# A wrong geometric phase for a trapped ion, and its repair

The attempt worked below is **wrong**: it applies the Lewis–Riesenfeld formula for a closed cycle to a wave packet that does not return to itself after one period of the drive.

## Model and conventions

Consider one axis of motion of a $^{40}\mathrm{Ca}^+$ ion, with mass $m$ taken as 40 amu, in an ideal Paul trap without a static potential, damping or noise:

$$V(x,t)=-\tfrac14 m\Omega^2 q\cos(\Omega t)\,x^2 .$$

The Mathieu parameter is $q$ = 0.3, and we assume a drive frequency $\Omega/2\pi$ = 20 MHz. Measure time by $\tau=\Omega t/2$, energy in units of $\hbar\Omega/2$, and position by $\xi=x/\ell$, where $\ell=\sqrt{2\hbar/m\Omega}$ = 5.03 nm. One drive period is then $\Delta\tau=\pi$. With primes for $d/d\tau$ and $p=-i\partial_\xi$,

$$i\partial_\tau\psi=H\psi,\qquad H=\tfrac12p^2+\tfrac12w^2\xi^2,\qquad w^2=-2q\cos2\tau. \tag{1}$$

Let $\rho(\tau)$ be any positive solution of the Ermakov equation

$$\rho''+w^2\rho=\rho^{-3}. \tag{2}$$

Substitute $\psi=\rho^{-1/2}e^{i\rho'\xi^2/2\rho}\chi(y,\theta)$, with $y=\xi/\rho$ and $\theta=\int_0^\tau d\tau/\rho^2$. Equation (1) becomes $i\partial_\theta\chi=\tfrac12(-\partial_y^2+y^2)\chi$, a static oscillator of unit frequency. Its real, normalised eigenfunctions $h_n$ give the solutions

$$\psi_n=e^{i\alpha_n}\phi_n,\qquad \phi_n=\rho^{-1/2}\,h_n(\xi/\rho)\,e^{i\rho'\xi^2/2\rho}, \tag{3}$$

$$\alpha_n=-\left(n+\tfrac12\right)\int_0^\tau\frac{d\tau}{\rho^2}. \tag{4}$$

The $\phi_n$ are eigenstates of the Ermakov invariant $I=\tfrac12[\xi^2/\rho^2+(\rho p-\rho'\xi)^2]$, with eigenvalues $n+\tfrac12$. The function $\rho$ sets the size of the packet: for $n=0$ the rms width is $\ell\rho/\sqrt2$.

A state is *cyclic* if it returns to itself after one period, up to a phase factor. Its geometric phase $\beta_n$ is the total phase minus the dynamical phase $\delta_n=-\int_0^\pi\langle H\rangle\,d\tau$. Below, $\alpha_n$ denotes the phase (4) gained in one period. Phases are followed continuously and are not reduced modulo $2\pi$.

## The wrong attempt

**Step 1.** The classical motion has a slow, or secular, frequency $\nu$ = 0.2161 in scaled units, found from Eq. (9) below. In laboratory units this is $\nu\Omega/4\pi$ = 2.16 MHz.

**Step 2.** A static trap with $w=\nu$ has the constant solution $\rho=\nu^{-1/2}$. Start from that width, $\rho(0)$ = 2.15 and $\rho'(0)=0$, and solve Eq. (2) with the oscillating $w^2$.

**Step 3.** The trap repeats after $\pi$, so $\rho$ repeats too. The state is cyclic, and its geometric phase is

$$\beta_n=\left(n+\tfrac12\right)\int_0^\pi\rho'^2\,d\tau. \tag{5}$$

**Step 4.** Evaluate Eqs. (4) and (5) for $n=0$. The **wrong answer** is a total phase of −0.270 rad and a geometric phase of 0.515 rad per drive period.

## The symptom

A cyclic state meets the same Hamiltonian in the same condition at the start of every period, so it must collect the same phases each time. Continuing the solution of Step 2 gives the following.

| Drive period | $\rho$ at its start | Eq. (4), rad | Eq. (5), rad |
|---|---|---|---|
| first | 2.15 | −0.270 | 0.515 |
| second | 1.95 | −0.373 | 0.333 |
| third | 1.63 | −0.438 | 0.235 |
| fourth | 1.73 | −0.325 | 0.413 |

The phases change from period to period, so the state is not cyclic.

A single period is enough to detect the failure. For $\rho'(0)=0$, the Gaussian overlap integral of Eq. (3) gives the return probability

$$P=|\langle\psi_0(0)|\psi_0(\pi)\rangle|^2=\frac{2}{\sqrt{(s+1/s)^2+\rho(0)^2\rho'(\pi)^2}},\qquad s=\frac{\rho(\pi)}{\rho(0)}. \tag{6}$$

Since $s+1/s\ge2$, with equality at $s=1$, a return with $P=1$ requires both $s=1$ and $\rho'(\pi)=0$. The attempt has $s$ = 0.908 and $\rho'(\pi)$ = −0.150, so $P$ = 0.983.

## The faulty line

The fault is in Step 3: "so $\rho$ repeats too". Periodicity of $w^2$ implies that $\rho(\tau+\pi)$ is again a solution of Eq. (2). It does not imply that it is the same solution. Step 2 gives a valid wave packet, but not a cyclic one.

To see where Eq. (5) needs periodicity, derive it. The states (3) have $\langle\xi^2\rangle=(n+\tfrac12)\rho^2$ and $\langle p^2\rangle=(n+\tfrac12)(\rho'^2+\rho^{-2})$, so

$$\delta_n=-\tfrac12\left(n+\tfrac12\right)\int_0^\pi\left(\rho'^2+w^2\rho^2+\rho^{-2}\right)d\tau. \tag{7}$$

Subtract this from Eq. (4), use $w^2\rho^2-\rho^{-2}=-\rho\rho''$ from Eq. (2), and integrate by parts:

$$\alpha_n-\delta_n=\left(n+\tfrac12\right)\left\{\int_0^\pi\rho'^2\,d\tau-\tfrac12\big[\rho\rho'\big]_0^\pi\right\}. \tag{8}$$

If $\rho$ and $\rho'$ return to their initial values, two things follow. The boundary term vanishes. Also $\phi_n(\pi)=\phi_n(0)$, which makes $\alpha_n$ the total phase of a closed cycle. Together these give Eq. (5).

The attempt meets neither condition. Restoring its boundary term, 0.0732 rad for $n=0$, gives 0.589 rad. This is still not the geometric phase of a cycle, because the packet has not returned.

## The mended derivation

The initial values of $\rho$ must be chosen to make it periodic. Build it from a Floquet solution of the classical equation $u''+w^2u=0$:

$$u=\frac{1}{\sqrt W}\sum_k c_k\,e^{i(\nu+2k)\tau},\qquad (\nu+2k)^2c_k+q\,(c_{k-1}+c_{k+1})=0. \tag{9}$$

We set $c_0=1$ and keep $|k|\le4$. Requiring the determinant of the recurrence to vanish gives the real root $\nu$ = 0.2161 used in Step 1. The coefficients are real, with $c_{-1}$ = −0.0945, $c_1$ = −0.0612, $c_{-2}$ = 0.00198 and $c_2$ = 0.00103.

The Wronskian $\mathrm{Im}(u^*u')$ is constant, so it equals its average over a period. It is 1 if we choose $W=\sum_k(\nu+2k)c_k^2$, which is 0.208.

Now write $u=\rho_pe^{i\theta}$. The Wronskian gives $\theta'=\rho_p^{-2}$, and the classical equation then reduces to Eq. (2) for $\rho_p$. Because $u(\tau+\pi)=e^{i\pi\nu}u(\tau)$ with real $\nu$, the modulus $\rho_p=|u|$ is periodic. It starts from $\rho_p(0)$ = 1.86 and $\rho_p'(0)=0$.

**Total phase.** Here $\sum_{k\ne0}|c_k|<1$, so the periodic factor $\sum_kc_ke^{2ik\tau}$ does not wind around the origin. Hence $\theta$ advances by $\pi\nu$ per period, and

$$\alpha_n=-\left(n+\tfrac12\right)\pi\nu. \tag{10}$$

**Geometric phase.** Use $\rho_p'^2=|u'|^2-\rho_p^{-2}$ in Eq. (5). The cross terms of $|u'|^2$ integrate to zero over a period, leaving

$$\beta_n=\left(n+\tfrac12\right)\pi\left[\frac1W\sum_k(\nu+2k)^2c_k^2-\nu\right]. \tag{11}$$

For $n=0$ the total phase is −0.339 rad per period. It consists of a dynamical part of −0.705 rad and a geometric part of 0.365 rad.

**Stability is required.** If a positive periodic $\rho$ exists, then $\rho\cos\theta$ and $\rho\sin\theta$ are independent bounded solutions of the classical equation, so every solution is bounded. An unstable Mathieu zone has a growing solution. There, no choice of initial values makes $\rho$ periodic, and Eqs. (10) and (11) do not apply.

## The size of the error

The combination $\sqrt\lambda\,\mathrm{Re}\,u+i\,\mathrm{Im}\,u/\sqrt\lambda$ also has unit Wronskian for any $\lambda>0$, so its modulus solves Eq. (2):

$$\rho^2=\rho_p^2\left[\frac{\lambda+\lambda^{-1}}{2}+\frac{\lambda-\lambda^{-1}}{2}\cos2\theta\right]. \tag{12}$$

Here $\theta$ is the phase of $u$. Step 2 corresponds to $\lambda=1/[\nu\rho_p(0)^2]$ = 1.34, and Eq. (12) with this value supplies the numbers of the attempt. The factor $\cos2\theta$ makes the packet breathe at twice the secular frequency. Its argument advances by $2\pi\nu$ per drive period, which causes the changes in the first table.

The packet size $\rho$ is plotted over six drive periods at $q$ = 0.3, for the attempt and for the periodic solution. Both oscillate with the drive, but only $\rho_p$ returns to the same value, 1.86, at the start of every period. The attempt starts each period on the slow curve, which is Eq. (12) with $\rho_p$ held at $\rho_p(0)$ and $\theta=\nu\tau$, and which repeats after $1/\nu$ = 4.63 drive periods.

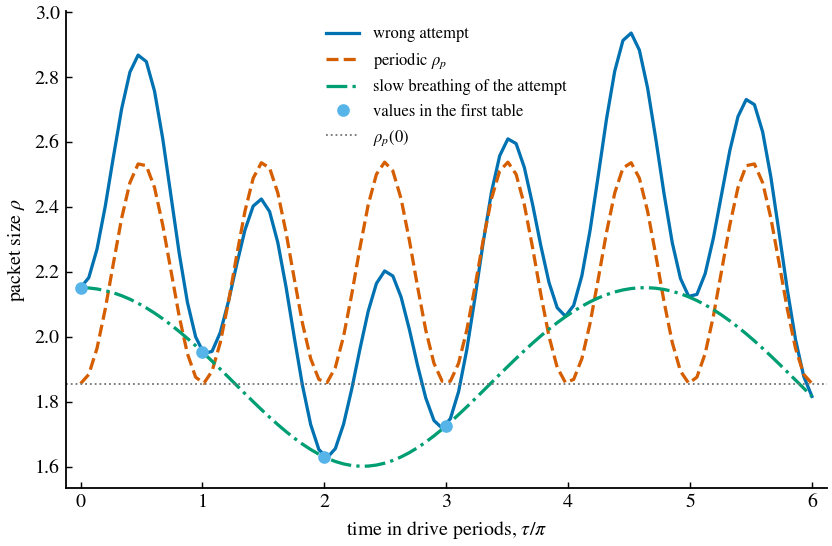

| Quantity, $n=0$, first period | Wrong attempt | Periodic $\rho_p$ |
|---|---|---|
| Initial rms width, nm | 7.65 | 6.60 |
| Return probability | 0.983 | 1 |
| Total phase, rad | −0.270 | −0.339 |
| Geometric phase, rad | 0.515 | 0.365 |

The attempt starts with a packet that is 16% too wide. Its total phase is 20% too small in magnitude, and its geometric phase is 0.150 rad, or **41%, too large**, although the return probability falls short of 1 by just 1.7%.

Both phases scale with $n+\tfrac12$, so their relative errors are the same for every $n$. The scaled problem (1) contains $q$ as its single parameter, so, at fixed $q$, these errors do not depend on the ion mass or on the assumed drive frequency.